# Lamb shift for $l>0$: limits and scaling

## Scales

Take one electron of mass $m$, an infinitely heavy point nucleus, $Z\alpha\ll1$, $l\ge1$ and one photon loop. The Coulomb length $a=\hbar/(Z\alpha mc)$, the energy $(Z\alpha)^2mc^2$ and $\hbar$ are the units in sums and matrix elements. A virtual photon supplies a factor $\alpha(v/c)^2\sim\alpha(Z\alpha)^2$, so we write the real shift as

$$\Delta E=E_0\left[A_{41}\ln(Z\alpha)^{-2}+A_{40}\right],\qquad E_0=\frac{\alpha(Z\alpha)^4mc^2}{\pi n^3}.$$

## The coefficients

For bound and continuum states $i$, define $\omega_i=E_i-E_n$ and weights $w_i=\omega_i|\langle i|\mathbf p|nl\rangle|^2$. Photons below a cutoff $K$, with $1\ll K\ll1/(Z\alpha)$, give Bethe's mass-renormalised shift $\frac23n^3E_0\sum_iw_i\ln(K/|\omega_i|)$. A double commutator with $V=-1/r$ gives

$$\sum_iw_i=\tfrac12\langle\nabla^2V\rangle=2\pi|\psi(0)|^2=0.$$

Hence $K$ cancels and $A_{41}=0$.

Harder photons give a contact term, which vanishes likewise, and the anomalous moment $\alpha/2\pi$, which adds $\frac12n^3E_0\langle\mathbf L\cdot\mathbf S/r^3\rangle$. Set $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$. Then $\mathbf L\cdot\mathbf S=-(\kappa+1)/2$ and $\langle r^{-3}\rangle=2/[n^3\kappa(\kappa+1)(2l+1)]$, so

$$A_{40}=-\frac43\ln k_0+M,\qquad M=-\frac1{2\kappa(2l+1)},\qquad \ln k_0=\frac{n^3}2\sum_iw_i\ln|2\omega_i|.$$

Neither term contains $Z$, so $\Delta E\propto Z^4$.

## Large $l$

For $j=l\pm\frac12$, the magnetic term expands as

$$M=\pm\frac1{4l^2}\left[1-\frac{2\pm1}{2l}+O(l^{-2})\right].$$

For the Bethe logarithm take circular states, $l=n-1\gg1$. Shell $n+s$ lies at $\omega_s=\frac12[n^{-2}-(n+s)^{-2}]$. With $s\ge1$ and $x=s/(2n+s)$, the Coulomb radial integral gives the $l\to l+1$ weight

$$W_s=\frac{n\,\omega_s^3}{2n-1}\,\frac{(2n+s)!\,x^{2s-4}(1-x^2)^{2n+4}}{16\,(2n-1)!\,(s-1)!}\simeq\frac{s^{2s}}{2^ss!\,n^{s+4}}\left[1+\frac{2-9s-5s^2}{4n}\right].$$

The upward $l\to l-1$ weights are smaller by $O(n^{-2})$. The sum rule fixes the single downward weight, $W_{-1}\simeq-(1+1/n)/(2n^5)$, and lets us replace $\ln|2\omega_s|$ by $\ln|\omega_s/\omega_1|$. For $s=-1,2,3$ these logarithms are, to the required order, $3/n$, $\ln2-3/(2n)$ and $\ln3$. Therefore

$$\ln k_0=\frac{\ln2-\frac34}{n^3}+\frac{\frac{243}{32}\ln3-9\ln2-\frac94}{n^4}+O(n^{-5}).$$

The Bethe term thus falls as $l^{-3}$, against $l^{-2}$ for $M$. Their leading terms are equal in size at $l=4-\frac{16}3\ln2$, or 0.303, below the allowed range. However, the $(2j+1)$-weighted mean of $M$ vanishes, so the Bethe term sets the shift of a doublet's centroid.

The size of each contribution to $A_{40}$ is plotted against $l$: the magnetic term $|M|$ for $j=l\pm\frac12$, and the Bethe term $-\frac43\ln k_0$ for circular states, $n=l+1$, with and without its $n^{-4}$ correction. The two magnetic curves merge into $1/(4l^2)$, while the Bethe term lies below them and falls away faster, approaching $l^{-3}$. The gap between the two Bethe curves at small $l$ shows that the expansion is only a rough guide there.

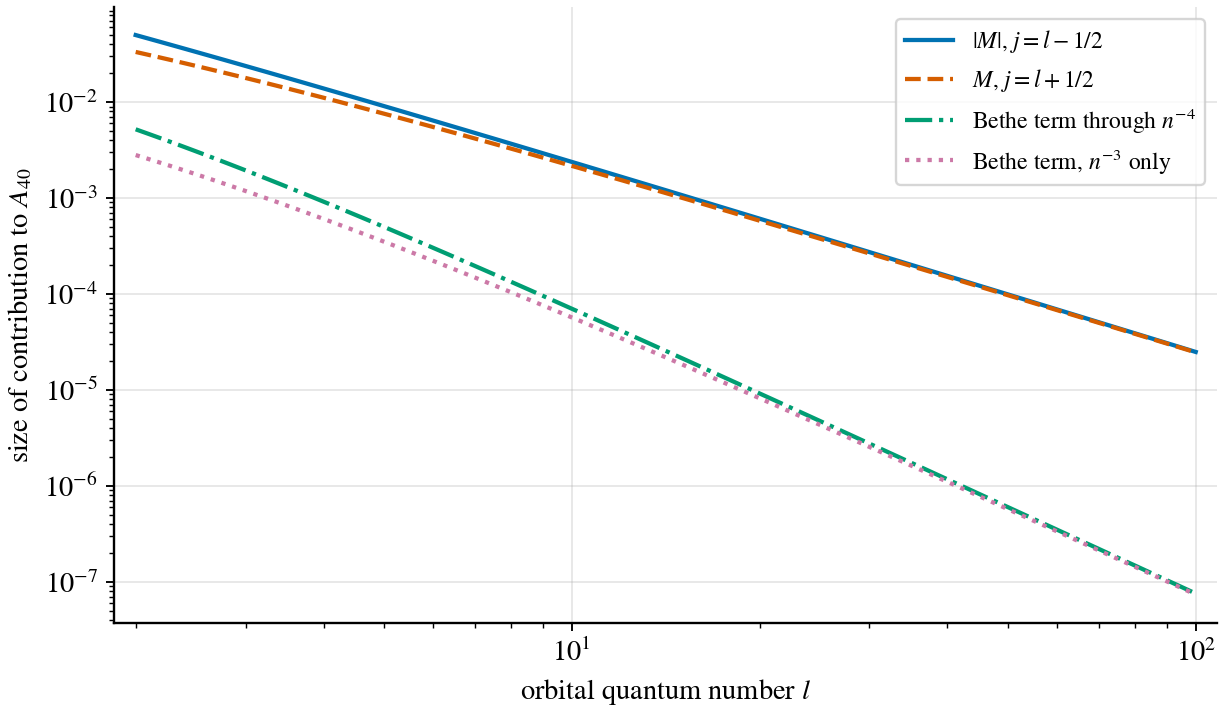

## Short-range potentials

Take $j=l+\frac12$ and the Schrödinger radial function near the origin:

$$R_{nl}^2\simeq\frac{4^{l+1}P\,r^{2l}}{n^3[(2l+1)!]^2}\left[1-\frac{2r}{l+1}\right],\qquad P=\prod_{q=1}^l\left(1-\frac{q^2}{n^2}\right).$$

Relative to its S-state shift, a potential of range $b\ll a$ acquires a factor proportional to $P(b/a)^{2l}$, with relative correction of order $b/a$. The Uehling potential has $b\sim\hbar/mc$, and a finite nucleus has $b$ equal to its radius $r_N$. The Uehling shift therefore carries an extra $(Z\alpha)^{2l}$, and the finite-size shift an extra $(Z\alpha\,r_Nmc/\hbar)^{2l}$.

Since $\ln P=-n_*^2/n^2+O(n^{-4})$ with $n_*^2=l(l+1)(2l+1)/6$, both shifts cross over to $n^{-3}$ scaling for $n\gg n_*$.

## Hydrogen $8D_{5/2}$ and $12D_{5/2}$

Here $Z=1$, $\kappa=-3$ and $M=1/30$. The Uehling factor $(Z\alpha)^4$ is 2.84 × 10⁻⁹, and $n_*$ is 2.24. Summing $\ln k_0$ numerically over bound and continuum P and F states gives:

| State | $E_0/h$ (kHz) | $\ln k_0$ | $A_{40}$ | $\Delta E/h$ (kHz) | Bethe share |
|---|---|---|---|---|---|
| $8D_{5/2}$ | 1590 | −0.00879 | 0.0450 | 71.6 | 26 % |
| $12D_{5/2}$ | 471 | −0.00934 | 0.0458 | 21.6 | 27 % |

Both levels rise, and the magnetic term is the larger contribution. Through the Bethe logarithm, $n^3\Delta E$ grows by 1.7 % from $n=8$ to $n=12$.